## Appendix A. Self-consistent capture numbers: a worked problem for a model of Al on Al(111) at 80 K

### A.1 Problem

Aluminium is deposited on Al(111) at $T=$ 80 K and at a rate $f=$ 0.01 monolayers per second. The surface is described by a model with the following five premises, and all numerical results below belong to this model.

1. **Hopping.** Adatoms occupy a triangular lattice of sites with an assumed spacing $a=$ 0.3 nm and an area $\Omega$ per site. They make uncorrelated hops to the six neighbouring sites with equal probability, at a total rate $\Gamma=\nu\exp(-E_m/k_BT)$. The assumed barrier is $E_m=$ 0.05 eV. The attempt frequency is assumed to be $\nu=k_B\Theta_D/h$, where $\Theta_D=$ 428 K is the compiled Debye temperature of fcc Al (Wikipedia). The motion is treated as continuum diffusion with a coefficient $D$.
2. **Supply.** Atoms arrive uniformly with a flux $F=f/\Omega$ and do not desorb. Every arriving atom joins the adatom population, with no separate term for landing on an island. All densities refer to the total surface area.
3. **Irreversible capture.** Two adatoms form a dimer when their separation falls to $R_1=a$. Dimers and larger islands do not move, decay or merge. An island of $s$ atoms is a disc one layer high, of radius $R$ given by $\pi R^2=s\Omega$, and it absorbs every adatom that reaches its edge.
4. **Effective medium.** Around any chosen island or adatom, all other sinks are replaced by a uniform medium that extends up to the capture radius. The medium removes adatoms at the same rate per adatom as the surface does on average.
5. **Quasi-stationarity.** The time derivatives of the mean adatom density and of the depletion around a sink are set to zero, and island edges are held at rest while the diffusion field is calculated.

The index 1 denotes adatoms, whose mean density is $n_1$. Islands are grouped in classes $j\ge2$ of radius $R_j$ and number density $N_j$, and their total density is $N=\sum_jN_j$. Two populations, made up for the exercise, represent an early state A and a later state B.

| State | Class $j$ | $R_j$ (nm) | $N_j$ (nm⁻²) |
|---|---|---|---|
| A | 2 | 0.5 | 1.5 × 10⁻⁴ |
| B | 2 | 3 | 2 × 10⁻⁴ |
| B | 3 | 6 | 4 × 10⁻⁴ |
| B | 4 | 9 | 2 × 10⁻⁴ |

The tasks are as follows.

- (a) Find $F$ and $D$.
- (b) Derive the capture numbers of an island and of an adatom in the effective medium.
- (c) Derive the equation that fixes the medium self-consistently, show that it has a single solution, and give a convergent method of solving it.
- (d) Find the screening length, the capture numbers and the adatom density in both states.
- (e) Find the growth rates of the islands and the nucleation rate, and compare the adatom lifetime with the times over which the islands change.
- (f) Reduce the result to the case of equal islands without adatom–adatom capture, and evaluate it at the coverage of state B.

### A.2 Solution

#### (a) Flux and diffusion coefficient

The primitive cell of the triangular lattice has the area $\Omega=(\sqrt3/2)a^2=$ 0.0779 nm². The flux is therefore

$F=f/\Omega=$ (0.01 s⁻¹)/(0.0779 nm²) = 0.128 nm⁻² s⁻¹.

The thermal energy is $k_BT=$ 6.89 meV, so that $E_m/k_BT=$ 7.25. With $\nu=$ 8.92 × 10¹² s⁻¹ the hop rate is $\Gamma=$ 6.32 × 10⁹ s⁻¹.

In a time $t$ an adatom makes on average $\Gamma t$ uncorrelated hops of length $a$, and its mean square displacement is $\Gamma a^2t$. Diffusion in two dimensions gives $4Dt$ for the same quantity. Hence

$D=\Gamma a^2/4=$ (6.32 × 10⁹ s⁻¹)(0.3 nm)²/4 = 1.42 × 10⁸ nm² s⁻¹.

The ratio that enters the stationary problem is $F/D=$ 9.03 × 10⁻¹⁰ nm⁻⁴.

#### (b) Capture numbers

**Definitions.** The capture number $\sigma_j$ is defined so that one island of class $j$ gains $D\sigma_jn_1$ atoms per unit time. The capture number $\sigma_1$ is defined so that $D\sigma_1n_1^2$ dimers form per unit area and time. Since $Dn_1$ has the unit s⁻¹, both are pure numbers. The island sizes $s_j$ and the total island density then obey

$$\frac{ds_j}{dt}=D\sigma_jn_1,\qquad J\equiv\frac{dN}{dt}=D\sigma_1n_1^2. \tag{A1}$$

Each new dimer consumes two adatoms, so the adatom balance is

$$\frac{dn_1}{dt}=F-2D\sigma_1n_1^2-Dn_1\sum_{j\ge2}\sigma_jN_j. \tag{A2}$$

Both loss terms contain the factor $Dn_1$. What multiplies it has the dimension of an inverse area and defines the screening length $\xi$:

$$\frac1{\xi^2}=2\sigma_1n_1+\sum_{j\ge2}\sigma_jN_j. \tag{A3}$$

With this definition the balance reads

$$\frac{dn_1}{dt}=F-\frac{Dn_1}{\xi^2}. \tag{A4}$$

An adatom is thus removed at the mean rate $D/\xi^2$, and its lifetime is $\tau=\xi^2/D$.

**Density around an island.** Place an island of radius $R$ at the origin, and let $n(r,t)$ be the adatom density at the distance $r\ge R$ from its centre. By premises 2 and 4 the adatoms there are supplied at the rate $F$ and removed at the rate $D/\xi^2$ per adatom:

$$\frac{\partial n}{\partial t}=D\nabla^2n+F-\frac{Dn}{\xi^2}. \tag{A5}$$

The absorbing edge requires $n(R)=0$. Far from the island the density must return to its mean value, $n\to n_1$, and (A5) then reduces to (A4).

Introduce the depletion $\delta=n_1-n$ and subtract (A5) from (A4). The flux cancels and leaves $\partial\delta/\partial t=D\nabla^2\delta-D\delta/\xi^2$. By premise 5 the left side is zero, and circular symmetry gives

$$\frac{d^2\delta}{dr^2}+\frac1r\frac{d\delta}{dr}-\frac{\delta}{\xi^2}=0. \tag{A6}$$

This is the modified Bessel equation of order zero in the variable $r/\xi$, with the independent solutions $I_0(r/\xi)$ and $K_0(r/\xi)$. The function $I_0$ grows without bound and is excluded by the condition $\delta\to0$ at large $r$. The edge condition $\delta(R)=n_1$ fixes the amplitude of $K_0$, so that

$$n(r)=n_1\left[1-\frac{K_0(r/\xi)}{K_0(R/\xi)}\right]. \tag{A7}$$

**Current into the island.** By Fick's law the inward current per unit length of edge is $D\,dn/dr$ at $r=R$. With $K_0'=-K_1$, the whole perimeter collects

$$2\pi RD\left.\frac{dn}{dr}\right|_{R}=Dn_1\,2\pi\frac R\xi\,\frac{K_1(R/\xi)}{K_0(R/\xi)}$$

atoms per unit time. Comparison with (A1) gives the capture number

$$\boxed{\;\sigma_j=S(z_j),\qquad S(z)=2\pi z\,\frac{K_1(z)}{K_0(z)},\qquad z_j=\frac{R_j}{\xi}\;} \tag{A8}$$

The same current follows from conservation of atoms. Because of the depletion, the medium around the island absorbs less than it would at the density $n_1$. With $(zK_1)'=-zK_0$, the shortfall per unit time is

$$\frac{D}{\xi^2}\int_R^\infty\delta(r)\,2\pi r\,dr=\frac{2\pi Dn_1}{K_0(R/\xi)}\int_{R/\xi}^\infty uK_0(u)\,du=Dn_1S(R/\xi),$$

which equals the current into the island.

**Capture by an adatom.** When the sink is itself an adatom, both partners move. Let $P(r,t)$ be the density of ordered pairs at the separation $r$, normalised so that $P\to n_1^2$ at large $r$. Then $P/n_1$ is the mean adatom density at the distance $r$ from a given adatom.

The separation of two independent walkers diffuses with the coefficient $2D$. A pair is created when either partner is deposited while the other is present, and it is lost when either partner is absorbed by the medium. Therefore

$$\frac{\partial P}{\partial t}=2D\nabla^2P+2Fn_1-\frac{2DP}{\xi^2},\qquad P(R_1)=0. \tag{A9}$$

Equation (A4) gives $d(n_1^2)/dt=2Fn_1-2Dn_1^2/\xi^2$. On subtracting (A9) and applying premise 5, the common factor $2D$ drops out, and $n_1^2-P$ obeys (A6) with the same $\xi$. The ratio $P/n_1$ is thus given by (A7) with $R=R_1$.

A given adatom consequently meets partners at the rate $2Dn_1S(R_1/\xi)$. Multiplication by $n_1$ counts each encounter twice, so dimers form at the rate $Dn_1^2S(R_1/\xi)$ per unit area. Comparison with (A1) shows that $\sigma_1=S(R_1/\xi)$: equation (A8) holds for $j=1$ as well, with the factor 2 of (A3) kept outside $\sigma_1$.

**Limits.** For $z\to0$ one has $zK_1\to1$ and $K_0\simeq\ln(2/z)-\gamma$, where $\gamma$ is Euler's constant. For $z\to\infty$ one has $K_1/K_0=1+1/(2z)+O(z^{-2})$. Hence

$$S(z)\simeq\frac{2\pi}{\ln(2/z)-\gamma}\quad(z\ll1),\qquad S(z)\simeq2\pi z+\pi\quad(z\gg1). \tag{A10}$$

The capture number of a sink much smaller than $\xi$ depends logarithmically on its radius. That of a sink much larger than $\xi$ grows linearly with its perimeter.

#### (c) Self-consistency

The capture numbers depend on $\xi$ through (A8), and $\xi$ depends on the capture numbers through (A3). The remaining unknown $n_1$ follows from (A4) and premise 5:

$$n_1=F\tau=\frac{F\xi^2}{D}. \tag{A11}$$

Insert (A8) and (A11) into (A3) and multiply by $\xi^2$. The result is one equation for $\xi$, valid under premises 1–5:

$$\boxed{\;G(\xi)\equiv2\frac FD\,\xi^4S\!\left(\frac{R_1}{\xi}\right)+\xi^2\sum_{j\ge2}N_jS\!\left(\frac{R_j}{\xi}\right)=1\;} \tag{A12}$$

At the solution the terms of $G$ are

$$w_1=2\sigma_1n_1\xi^2,\qquad w_j=\sigma_jN_j\xi^2\quad(j\ge2).$$

By (A11) these are the loss terms of (A2) divided by $F$. Thus $w_1$ is the fraction of the deposited atoms that form new dimers, $w_j$ is the fraction that join islands of class $j$, and (A12) states that the fractions add up to one.

**Existence and uniqueness.** Write $q(z)=K_1(z)/K_0(z)$, so that $S=2\pi zq$. The representation

$$K_m(z)=\int_0^\infty e^{-z\cosh u}\cosh(mu)\,du$$

shows that $q$ is the mean of $\cosh u$ with the positive weight $e^{-z\cosh u}$. It follows that $q>1$. Differentiation of this mean gives

$$\frac{dq}{dz}=-\left(\langle\cosh^2u\rangle-\langle\cosh u\rangle^2\right)<0.$$

The two derivative rules used in (b) give $dS/dz=2\pi z(q^2-1)$. The logarithmic slope of $S$ can therefore be written in two ways:

$$p(z)\equiv\frac{d\ln S}{d\ln z}=z\left(q-\frac1q\right)=1+\frac zq\frac{dq}{dz}. \tag{A13}$$

The first form is positive and the second is less than one, so $0<p<1$.

As a function of $\xi$, the adatom term of $G$ has the logarithmic slope $4-p(z_1)$, and each island term has the slope $2-p(z_j)$. The slope $d\ln G/d\ln\xi$ is a weighted mean of these and lies between 1 and 4. Hence $G$ rises monotonically from zero to infinity, and (A12) has a single positive root.

**Iteration.** Evaluate the right side of (A3) with a trial length $\xi^{(k)}$, using (A8) and (A11), and take the result as the next trial length:

$$\xi^{(k+1)}=\frac{\xi^{(k)}}{\sqrt{G(\xi^{(k)})}}. \tag{A14}$$

In the variable $\ln\xi$ this map has the slope $1-\tfrac12\,d\ln G/d\ln\xi$, which lies between $-1$ and $1/2$. The map is therefore a contraction on any closed interval of $\ln\xi$ centred on the root, and it converges from any positive starting value. Near the root each step multiplies the error by

$$\lambda=\frac12\sum_{j\ge1}w_j\,p(z_j)-w_1, \tag{A15}$$

where $\sum_{j\ge1}w_j=1$ has been used.

#### (d) Numerical solution

**State A.** The islands contain $s_2=\pi R_2^2/\Omega=$ 10 atoms each and cover a fraction $\theta=\pi\sum_jN_jR_j^2=$ 1.18 × 10⁻⁴ of the surface. The root of (A12) is $\xi=$ 71.4 nm. Equation (A11) then gives

$n_1=$ (9.03 × 10⁻¹⁰ nm⁻⁴)(71.4 nm)² = 4.61 × 10⁻⁶ nm⁻².

The capture numbers follow from (A8).

| Sink | $R_j$ (nm) | $z_j$ | $K_0(z_j)$ | $K_1(z_j)$ | $\sigma_j$ | $w_j$ |
|---|---|---|---|---|---|---|
| Adatom | 0.3 | 0.00420 | 5.59 | 238 | 1.12 | 0.0529 |
| Class 2 | 0.5 | 0.00700 | 5.08 | 143 | 1.24 | 0.947 |

Substitution into (A3) gives

$2\sigma_1n_1+\sigma_2N_2=$ 1.04 × 10⁻⁵ nm⁻² + 1.86 × 10⁻⁴ nm⁻² = 1.96 × 10⁻⁴ nm⁻²,

whose inverse square root is 71.4 nm, the value of $\xi$ that was inserted. The logarithmic form in (A10) gives $\sigma_1=$ 1.12 and $\sigma_2=$ 1.24, both within one part in a thousand of (A8).

**State B.** The total island density is $N=$ 8.00 × 10⁻⁴ nm⁻², and the coverage is $\theta=$ 0.102. Start the iteration (A14) from the island spacing $N^{-1/2}$.

| Step $k$ | 0 | 1 | 2 | 3 | 4 | Root |
|---|---|---|---|---|---|---|
| $\xi^{(k)}$ (nm) | 35.36 | 19.91 | 17.29 | 16.63 | 16.45 | 16.38 |

The convergence factor (A15) is $\lambda=$ 0.28. At the root the adatom density is

$n_1=$ (9.03 × 10⁻¹⁰ nm⁻⁴)(16.4 nm)² = 2.42 × 10⁻⁷ nm⁻².

| Sink | $R_j$ (nm) | $z_j$ | $K_0(z_j)$ | $K_1(z_j)$ | $\sigma_j$ | $w_j$ |
|---|---|---|---|---|---|---|
| Adatom | 0.3 | 0.0183 | 4.12 | 54.6 | 1.53 | 1.98 × 10⁻⁴ |
| Class 2 | 3 | 0.183 | 1.84 | 5.25 | 3.29 | 0.176 |
| Class 3 | 6 | 0.366 | 1.19 | 2.43 | 4.68 | 0.503 |
| Class 4 | 9 | 0.549 | 0.848 | 1.47 | 5.97 | 0.321 |

In (A3) the adatoms contribute 7.39 × 10⁻⁷ nm⁻² and the islands 0.00372 nm⁻². The inverse square root of the sum is 16.4 nm, which again reproduces $\xi$. The mean capture number of the islands is $\bar\sigma=\sum_{j\ge2}\sigma_jN_j/N=$ 4.66.

The screening length is shorter than the island spacing, with $\xi\sqrt N=$ 0.463. Because $S$ increases with $z$, using the spacing in place of $\xi$ lowers every capture number: for class 3 it would give 3.18 in place of 4.68.

The adatom has the same capture radius in both states, yet $\sigma_1$ rises from 1.12 in state A to 1.53 in state B. The stronger absorption of the medium shortens $\xi$, which steepens the profile $n/n_1$ at the capture radius.

The plot below shows the capture number $S(z)$ of (A8) and its two limiting forms (A10), with the sinks of state A ($\xi=$ 71.4 nm) and state B ($\xi=$ 16.4 nm) marked on the curve. The adatom, which is the leftmost point of each state, and the small islands of state A lie where the logarithmic form is accurate. The three island classes of state B lie in the crossover between the limits, where both forms overestimate the capture number.

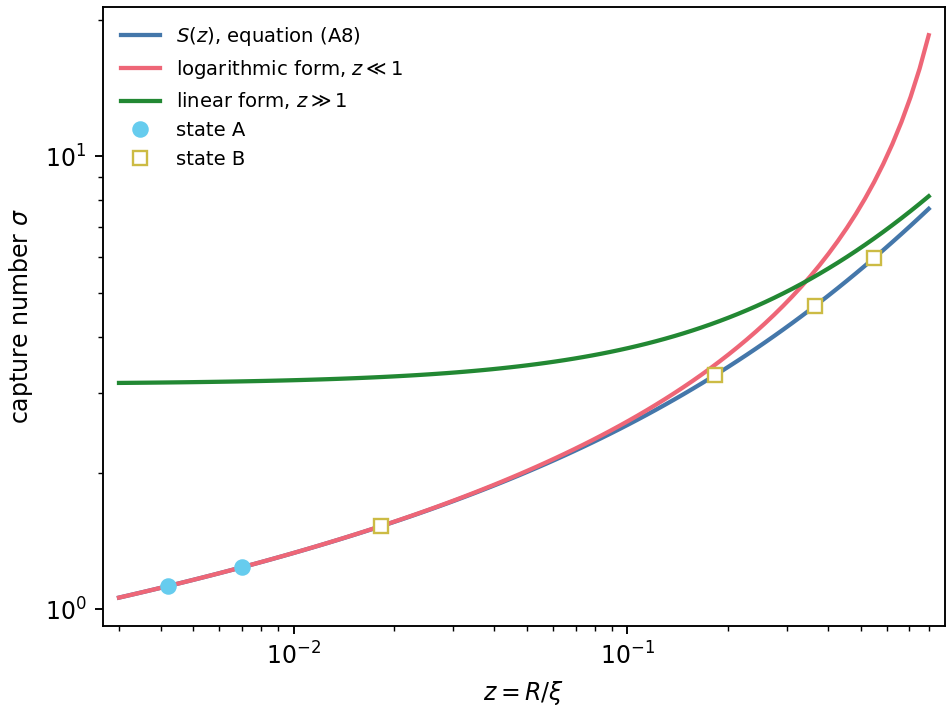

#### (e) Growth and nucleation rates

By (A1) and (A11) an island gains $ds_j/dt=F\sigma_j\xi^2$ atoms per unit time. It therefore collects the equivalent of the flux falling on the capture area $A_j=\sigma_j\xi^2$. Differentiating $\pi R_j^2=s_j\Omega$ and using (A8) and $F\Omega=f$ gives the speed of its edge:

$$v_j=\frac{dR_j}{dt}=\frac{\Omega F\sigma_j\xi^2}{2\pi R_j}=f\,\xi\,q(z_j). \tag{A16}$$

| State, class | $A_j$ (nm²) | $ds_j/dt$ (s⁻¹) | $v_j$ (nm s⁻¹) |
|---|---|---|---|
| A, 2 | 6310 | 810 | 20.1 |
| B, 2 | 882 | 113 | 0.468 |
| B, 3 | 1260 | 161 | 0.333 |
| B, 4 | 1600 | 206 | 0.283 |

Since $S$ increases and $q$ decreases with $z$, the larger of two islands in the same medium gains more atoms per second, while the edge of the smaller advances faster. In state B, class 4 gains atoms 1.82 times as fast as class 2, but its edge moves at 0.606 times the speed. The differences between the atom numbers of the classes therefore grow, while the differences between their radii shrink.

The nucleation rate in (A1) can be written as $J=w_1F/2$. It is 0.00339 nm⁻² s⁻¹ in state A and 1.27 × 10⁻⁵ nm⁻² s⁻¹ in state B. By (A11) it is proportional to $\sigma_1\xi^4$ at fixed $F$ and $D$. The decrease of $\xi^4$ outweighs the increase of $\sigma_1$, and nucleation is slower in state B by a factor of 266.

For a fixed medium, (A4) relaxes the mean density in the time $\tau=\xi^2/D$. The depletion relaxes at least as fast, because its equation contains the same decay term in addition to diffusion towards an absorbing edge. The island population changes over the times $N/J$ and $R_j/v_j$, and within one state $R_j/v_j$ is shortest for the smallest islands.

| State | $\tau$ (s) | $R_2/v_2$ (s) | $N/J$ (s) |
|---|---|---|---|
| A | 3.59 × 10⁻⁵ | 0.0249 | 0.0442 |
| B | 1.89 × 10⁻⁶ | 6.41 | 62.8 |

In both states $\tau$ is less than a hundredth of either time, so the solution has the separation of time scales expressed by premise 5.

#### (f) Equal islands

Let all islands have the radius $R$, and omit the adatom term from (A12), which leaves $N\xi^2S(z)=1$ with $z=R/\xi$. The coverage $\theta=\pi R^2N$ gives $N\xi^2=\theta/(\pi z^2)$. Inserting this and (A8) yields

$$z\,\frac{K_0(z)}{K_1(z)}=2\theta,\qquad \sigma=\frac{\pi z^2}{\theta}. \tag{A17}$$

The left side of the first equation is $z/q(z)$, which increases with $z$. Under these two added premises the capture number is thus an increasing function of the coverage alone, and $F$, $D$ and $N$ do not enter separately.

At the coverage of state B, $\theta=$ 0.102, the root is $z=$ 0.399, and $\sigma=$ 4.92. Equal islands with the density of state B have the radius $R=\sqrt{\theta/(\pi N)}=$ 6.36 nm, so that

$\xi=R/z=$ (6.36 nm)/0.399 = 15.9 nm.

This capture number exceeds the mean $\bar\sigma=$ 4.66 of the three-class solution by 5.7 per cent. The screening length is correspondingly shorter, and (A11) gives an adatom density of 2.29 × 10⁻⁷ nm⁻², against 2.42 × 10⁻⁷ nm⁻² for the three classes.